UHF spin contamination and its first-order UMP correction

Conventions
Orbitals are real; i, a are occupied and virtual α orbitals, J, B occupied and virtual β orbitals. S_pQ = ⟨p|Q⟩ is a spatial overlap, and Sz = (Nα − Nβ)/2 in units of ħ. Φ0 is the UHF determinant and H0 the sum of its Fock operators. Ψ1 is the first-order wavefunction, with ⟨Φ0|Ψ1⟩ = 0. The double D = a†_a a_i a†_B a_J Φ0 has amplitude t(iJ,aB). Write ⟨S²⟩0 = ⟨Φ0|S²|Φ0⟩ and X = ⟨Φ0|S²|Ψ1⟩.

Model of CH3
Three electrons occupy orthonormal orbitals χ1 (bonding), χ2 (unpaired, odd under the assumed molecular plane) and χ3 (antibonding); χ1 and χ3 are even.
α occupied: χ1, χ2; α virtual: χ3.
β occupied: J = cosθ χ1 + sinθ χ3.
β virtual: B1 = −sinθ χ1 + cosθ χ3 and B2 = χ2.
We set ⟨S²⟩0 = 0.76, with sinθ > 0. Symmetry leaves two doubles, with assumed amplitudes t1 = t(χ1J,χ3B1) = −0.05 and t2 = t(χ2J,χ3B2) = 0.03.

WRONG ATTEMPT
"Since S²Ψ = S(S+1)Ψ, project on Φ0:
⟨Ψ|S²|Ψ⟩/⟨Ψ|Ψ⟩ = ⟨Φ0|S²|Ψ⟩/⟨Φ0|Ψ⟩.
With Ψ = Φ0 + Ψ1, the UMP expectation and response values through first order are both ⟨S²⟩0 + X = 0.7565."

Symptom
Add λS² to the perturbation, keeping the orbitals and H0 fixed. With V_D = ⟨Φ0|H|D⟩, k_D = ⟨Φ0|S²|D⟩ and excitation energy Δ_D > 0, the λ-dependent energy through second order is, up to terms in λ² from singles,
λ⟨S²⟩0 − Σ_D (V_D + λk_D)²/Δ_D.
Singles have no term linear in λ because their coupling to Φ0 through H vanishes by Brillouin's theorem. Since t_D = −V_D/Δ_D, the slope at λ = 0 is ⟨S²⟩0 + 2X = 0.7530, not 0.7565.

Faulty line
The projection line requires Ψ to be an eigenfunction of S². Φ0 + Ψ1 need not be one.

Mended derivation
1. Use S² = Sz(Sz + 1) + S₋S₊, with S₊ = Σ_pQ S_pQ a†_p a_Q.
2. S₊Φ0 = Σ_aJ S_aJ a†_a a_J Φ0 has squared norm Σ_aJ S_aJ². Completeness of the α orbitals gives
⟨S²⟩0 = Sz(Sz + 1) + Nβ − Σ_iJ S_iJ².
In the model this is 3/4 + sin²θ.
3. To return D to Φ0, S₊ must move B to i and S₋ must move a to J. Reordering the operators gives one minus sign: k_D = −S_aJ S_iB. Same-spin doubles give zero, because S₋S₊ removes one electron of each spin.
4. Both bra and ket contain Ψ1, so the first-order correction to the expectation value is
2X = −2 Σ t(iJ,aB) S_aJ S_iB.

The three definitions are therefore:
- Projective: ⟨S²⟩0 + X.
- Response, with fixed orbitals and H0: ⟨S²⟩0 + 2X.
- Full expectation value of Φ0 + Ψ1: (⟨S²⟩0 + 2X + ⟨Ψ1|S²|Ψ1⟩)/(1 + ⟨Ψ1|Ψ1⟩).
The last two agree through first order.

Size of the error
In the model, X = t1 sin²θ − t2 sinθ = -0.0035. S₊ takes Φ0 and the two doubles to the same all-α determinant, with coefficients sinθ, sinθ and −1. The full expectation value is thus
3/4 + [(1 + t1) sinθ − t2]²/(1 + t1² + t2²).

Projective: 0.7565
Response: 0.7530
Full expectation: 0.7542

The wrong attempt misses half the first-order correction. Its value is too high by 0.0035 against the response value and by 0.0023 against the full expectation value.

The response line leaves the starting point along the tangent of the full expectation value, while the projective line falls only half as steeply. Plotted are the three definitions in the CH3 model when both amplitudes are multiplied by a common factor z, with ⟨S²⟩0 = 0.76, t1 = −0.05 and t2 = 0.03 held fixed; z = 1 gives the values listed above.

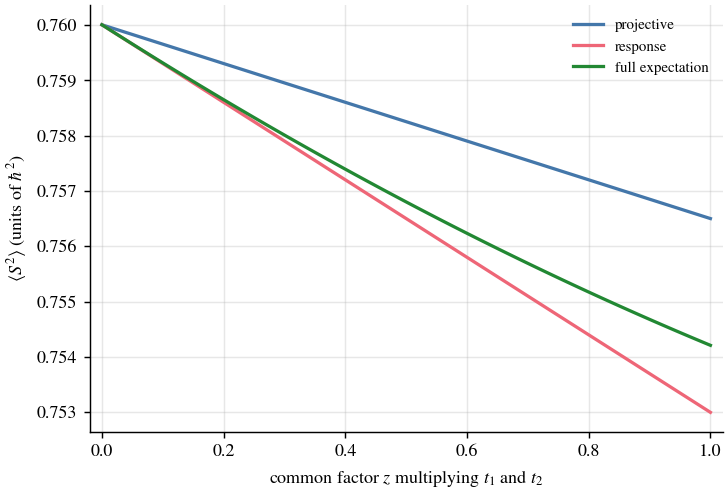

